The current that holds a radiating filament at temperature

Lecturer: A long straight wire of radius r carries a steady direct current I. It loses heat by radiation alone, to cold walls. The current that keeps its surface at temperature T is

I = π r^(3/2) T² √(2εσ/ρ).

Here ρ is the electrical resistivity, ε the total hemispherical emissivity and σ the Stefan–Boltzmann constant. Both ρ and ε are taken at T, r is the radius of the hot wire, and T is in kelvin.

Student: Which premises stand behind the word "long", and which behind "cold"?

Lecturer: There are five premises.

1. The wire is a homogeneous circular cylinder, and nothing varies along its axis. This is the meaning of "long".
2. The current is steady and runs along the axis. The local Ohm law J = E/ρ holds, with one value of ρ over the whole cross-section.
3. The temperature is steady.
4. The surface emits εσT⁴ per unit area into the hemisphere outside it. The radius is large compared with the wavelengths that carry the radiation, so each surface element emits as a piece of flat surface does.
5. The walls are black and enclose the wire, and their own emission is set to zero. This is the meaning of "cold".

The first law of thermodynamics then ties the heat released in a piece of wire to the heat that leaves it.

Student: Start with the heat released. Why may I use the resistance formula, when the current could crowd towards the surface?

Lecturer: The fields are steady, so Faraday's law gives curl E = 0. By premises 1 and 2, E points along the axis and does not vary along it. If its value differed between two radii, the line integral of E around a rectangle with two sides along the axis, one at each radius, would not vanish. So E has the same value at every radius. Since ρ is also the same at every radius, J = E/ρ is uniform, and

I = π r² J, so J = I/(π r²).

The heat released per unit volume is E·J = ρJ². Multiplying by the cross-section π r² gives the heat released per unit length:

P_in = π r² ρ [I/(π r²)]² = I²ρ/(π r²).

Student: Now the loss. From the side I see a strip of width 2r. Why does the loss contain the full circumference 2πr?

Lecturer: The strip determines what is sent in one direction, and the loss is the sum over all directions. Do that sum for a black surface, ε = 1. Its radiance is σT⁴/π in every direction. Take a direction at angle ψ to the axis. In that direction the side of a piece of length L has the projected area 2rL sin ψ. The directions between ψ and ψ + dψ fill the solid angle 2π sin ψ dψ. The total emitted power is therefore

(σT⁴/π) ∫₀^π (2rL sin ψ)(2π sin ψ) dψ = 4rLσT⁴ ∫₀^π sin²ψ dψ.

The last integral equals π/2, so the power is 2πrLσT⁴. That is the side area 2πrL times σT⁴, as the count by surface elements also gives.

Student: Could part of that radiation fall back on the wire?

Lecturer: Not under these premises. A straight cylinder is convex, so a straight ray that leaves its surface does not meet the surface again. The ray ends on a wall, and a black wall absorbs it. With emissivity ε, the loss per unit length is

P_out = 2πr εσT⁴.

Student: I have a normal emissivity, measured at right angles to the surface. May I put it in for ε?

Lecturer: You may if the emissivity does not depend on direction. In general, let ε′(θ) be the total emissivity in a direction at angle θ to the surface normal, independent of azimuth. A surface element emits, per unit area,

∫ ε′(θ)(σT⁴/π) cos θ dΩ = σT⁴ · 2∫₀^(π/2) ε′(θ) sin θ cos θ dθ,

because dΩ = 2π sin θ dθ after integration over azimuth. Comparison with εσT⁴ gives

ε = 2∫₀^(π/2) ε′(θ) sin θ cos θ dθ.

Student: Show me a case where the two differ.

Lecturer: Take the model law ε′(θ) = ε_n(1 + b sin²θ), with b > 0 and ε_n(1 + b) ≤ 1. The constant part integrates to ε_n. The second part gives 2ε_n b ∫₀^(π/2) sin³θ cos θ dθ = ε_n b/2. Hence ε = ε_n(1 + b/2). The normal value ε_n is then smaller than ε, and putting it in the current formula gives a current too small by the factor 1/√(1 + b/2).

Student: So far I have one term for heating and one for radiation. What about heat that flows along the wire?

Lecturer: By premise 1 the temperature has no gradient along the axis, so no heat is conducted through the two end faces of a piece. The temperature is steady, so the piece stores no heat either. The first law leaves P_in = P_out:

I²ρ/(π r²) = 2πr εσT⁴.

Multiply by π r²/ρ:

I² = 2π² r³ εσT⁴/ρ.

Take the positive root, since I denotes the magnitude of the current:

I = π r^(3/2) T² √(2εσ/ρ).

Student: A half-integer power of a length looks suspicious. Do the units work?

Lecturer: Check them in I². The product r³σT⁴ has the unit m³ · W/m² = W m. Division by ρ in Ω m gives W/Ω, which is A². The power of r also has a direct reading. The loss grows as r, while the resistance per unit length falls as 1/r². So I² grows as r · r² = r³.

Student: Then a thicker wire needs more current. Does it also need a higher current density?

Lecturer: It needs a lower one. Divide the current by π r²:

J = T² √(2εσ/(ρr)).

At fixed T, ρ and ε, the current density falls as 1/√r. The electric field along the wire is E = ρJ, so

E = T² √(2εσρ/r).

As a check, EI = 2πr εσT⁴, which is the radiated power per unit length. If r is doubled, the current rises by the factor 2√2 and the voltage per unit length falls by the factor √2. Their product doubles, as the surface does.

Student: The formula shows T². Does the required current really grow as the square of the temperature?

Lecturer: It does if ρ/ε is independent of temperature. Otherwise ρ and ε change along with T. Define their logarithmic slopes at T:

n = d ln ρ/d ln T, m = d ln ε/d ln T.

The logarithm of the current formula is

ln I = constant + 2 ln T + ½ ln ε − ½ ln ρ,

with r held fixed. Differentiation with respect to ln T gives

d ln I/d ln T = 2 + (m − n)/2 = (4 + m − n)/2.

The formula remains correct at each T when ρ(T) and ε(T) are inserted. The exponent 2 is the slope when m = n.

Student: You say the current "holds" the wire at T. A balance can also be unstable. If the wire warms slightly and ρ rises, the fixed current heats it more. Why does it not run away?

Lecturer: Its radiation rises too, and the sign of the difference decides. Fix I, and let the whole wire change temperature uniformly. Let C > 0 be its heat capacity per unit length. The net heating per unit length is

N(T) = I²ρ(T)/(π r²) − 2πr ε(T)σT⁴, with C dT/dt = N(T).

Write W = 2πr εσT⁴ for the radiated power per unit length at the balance. The first term of N also equals W there. A term that varies locally as a power p of T has the derivative pW/T. The first term has p = n and the second has p = 4 + m. Therefore

dN/dT = −(4 + m − n) W/T.

A small deviation δ of the temperature obeys C dδ/dt = (dN/dT) δ, so

δ(t) = δ(0) exp(−t/τ), τ = CT/[(4 + m − n) W].

If 4 + m − n > 0, the deviation decays and the current holds the wire at T. If 4 + m − n < 0, then τ is negative and the deviation grows.

Student: The same combination stood in the slope of the current.

Lecturer: Yes, so the two results can be joined. At fixed current, the balance is stable against small uniform changes where the required current rises with temperature, and unstable where it falls. For constant ρ and ε the combination equals 4, and the balance is stable.

Student: Back to premise 2. The heat is made inside and leaves at the surface, so the core must be hotter. At which temperature do I take ρ?

Lecturer: The formula uses the surface temperature. How far the core departs from it follows from the heat equation. Let the thermal conductivity κ be constant, and let s be the distance from the axis. The heat released per unit volume is uniform:

q = P_in/(π r²) = P_out/(π r²) = 2εσT⁴/r.

The heat made inside radius s must cross the cylinder of that radius:

−κ (dT/ds) · 2πs = q πs², so dT/ds = −qs/(2κ).

Integrate from the axis to the surface:

T(0) − T(r) = q r²/(4κ) = εσT⁴ r/(2κ).

In this estimate T on the right-hand side is the surface temperature. The difference is proportional to r, and it can be compared with T for any given wire.

Student: And premise 1? A filament is held by clamps, and the clamps are cold. How far in must I go before your formula applies?

Lecturer: Treat a wire that starts at a clamp, at z = 0, and runs on without end. Keep κ, ρ and ε constant, take the temperature as uniform over each cross-section, and leave out Thomson heat. Let T₀ be the temperature far from the clamp. There the earlier balance holds, so the Joule heat per unit length is 2πr εσT₀⁴ everywhere along the wire. A slice between z and z + dz gains κπr² T″ dz by conduction, where a prime on T denotes a derivative with respect to z. The steady balance is

κπr² T″ + 2πr εσT₀⁴ − 2πr εσT⁴ = 0.

Divide by πr and rearrange:

κr T″ = 2εσ(T⁴ − T₀⁴).

Student: A fourth power in a differential equation. Do you linearise it?

Lecturer: First near T₀, to find the length scale. Put T = T₀ − η with small η. To first order T⁴ − T₀⁴ = −4T₀³η, and T″ = −η″. Hence

η″ = η/ℓ², ℓ = √(κr/(8εσT₀³)).

The solution that vanishes far from the clamp is proportional to exp(−z/ℓ). So ℓ is the length over which a small end disturbance falls by the factor e.

Student: At the clamp the deviation is not small. Your exponential does not tell me where the hot part begins.

Lecturer: Then integrate the full equation. Put u = T/T₀. From the definition of ℓ, 2εσT₀³/(κr) = 1/(4ℓ²), so

ℓ² u″ = (u⁴ − 1)/4.

Multiply by 2u′. The left side becomes the derivative of ℓ²u′², and the right side becomes the derivative of (u⁵/5 − u)/2. Integrate once. Far from the clamp u = 1 and u′ = 0, which fixes the constant at 2/5:

ℓ² u′² = (u⁵ − 5u + 4)/10.

The polynomial has a double root at u = 1:

u⁵ − 5u + 4 = (1 − u)²(u³ + 2u² + 3u + 4).

For a clamp colder than T₀, u rises towards 1, so the positive root applies:

ℓ u′ = (1 − u) √[(u³ + 2u² + 3u + 4)/10].

Separate the variables. The distance from a clamp at temperature T_c to the point where u = u₁ < 1 is

D = ℓ ∫ du / {(1 − u) √[(u³ + 2u² + 3u + 4)/10]}, from u = T_c/T₀ to u = u₁.

Near u = 1 the square root tends to 1, which returns the exponential approach with the length ℓ. The integral diverges as u₁ → 1, so a tolerance must be chosen before D is stated.

Student: One premise is left. The walls of a chamber are not at absolute zero.

Lecturer: Let them be black at temperature T_w. Each element of the convex wire then receives σT_w⁴ per unit area and absorbs a fraction α of it, with 0 ≤ α ≤ 1. The balance becomes

I_w²ρ/(π r²) = 2πrσ(εT⁴ − αT_w⁴).

Divide by the balance for cold walls:

(I_w/I)² = 1 − (α/ε)(T_w/T)⁴.

Student: Why not set α = ε and be done?

Lecturer: Here ε belongs to radiation with the spectrum of temperature T, and α to radiation with the spectrum of T_w. Their equality would be a further premise. A bound does without it. Since α ≤ 1,

I_w/I ≥ √[1 − (T_w/T)⁴/ε],

provided the expression under the root is not negative. The walls reduce the required current by no more than this bound allows.

Student: Now a number. Take a filament of 1 mm diameter at 1900 K, such as a tantalum wire in an evaporation source.

Lecturer: I take a model metal wire of that diameter and temperature in its place. Its assumed parameters at T are ρ = 8 × 10⁻⁷ Ω m, ε = 0.25 and κ = 60 W/(m K). The results belong to this model and are not measured properties of tantalum. The diameter is that of the hot wire, so r = 0.500 mm.

The emitted flux is

εσT⁴ = 18.5 W/cm².

Times the circumference, this gives the loss per unit length:

P_out = 2πr εσT⁴ = 5.80 W/cm.

The resistance per unit length is

ρ/(π r²) = 1.02 Ω/m.

The current follows from the formula:

I = π r^(3/2) T² √(2εσ/ρ) = 23.9 A.

Student: And the supply voltage?

Lecturer: The field is E = ρI/(π r²) = 24.3 V/m, and the voltage across the uniform part is E times its length. The current density is 30.4 A/mm².

Student: Check the premises with the same numbers.

Lecturer: The core is hotter than the surface by εσT⁴r/(2κ) = 0.77 K, which is less than one thousandth of T.

For the ends, set T₀ = T and put the clamp at 300 K. The decay length is ℓ = 6.21 mm. The wire reaches 0.99 T₀ at the distance D = 30.4 mm from the clamp, in the model of a wire that runs on without end.

The separation of variables that gave D is carried out here for every u₁ up to 0.99, with T₀ = 1900 K, the clamp at 300 K, and the diameter, ε and κ of the model wire held fixed. The second curve extends the linearised solution back to the clamp, as T₀ − T = (T₀ − T_c) exp(−z/ℓ). It puts each temperature too close to the clamp, and both curves steepen as u₁ approaches 1.

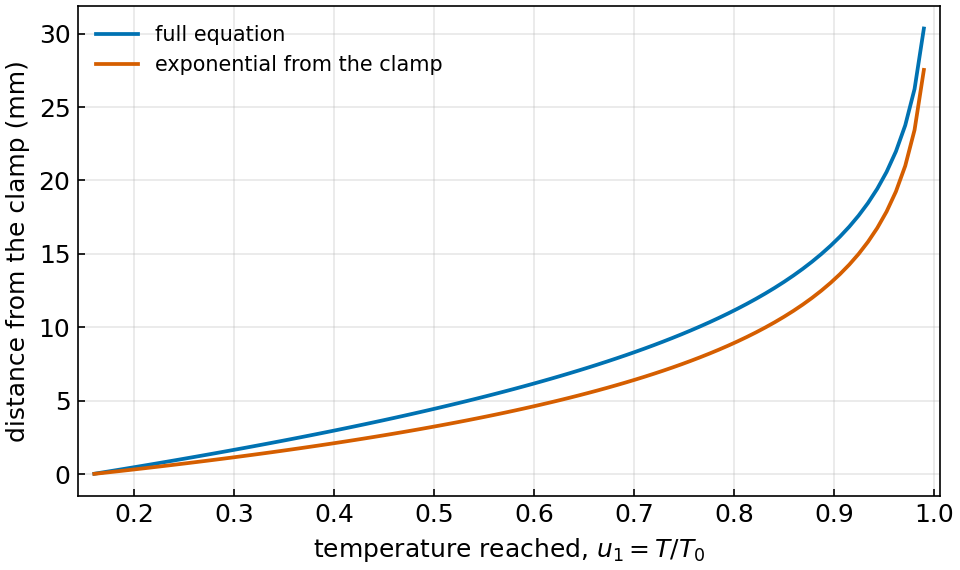

For black walls at 300 K, the bound with α = 1 lowers the required current by 0.12 percent. For any permitted α, the current that holds the uniform part of this model wire at 1900 K therefore lies between 23.84 A and 23.87 A.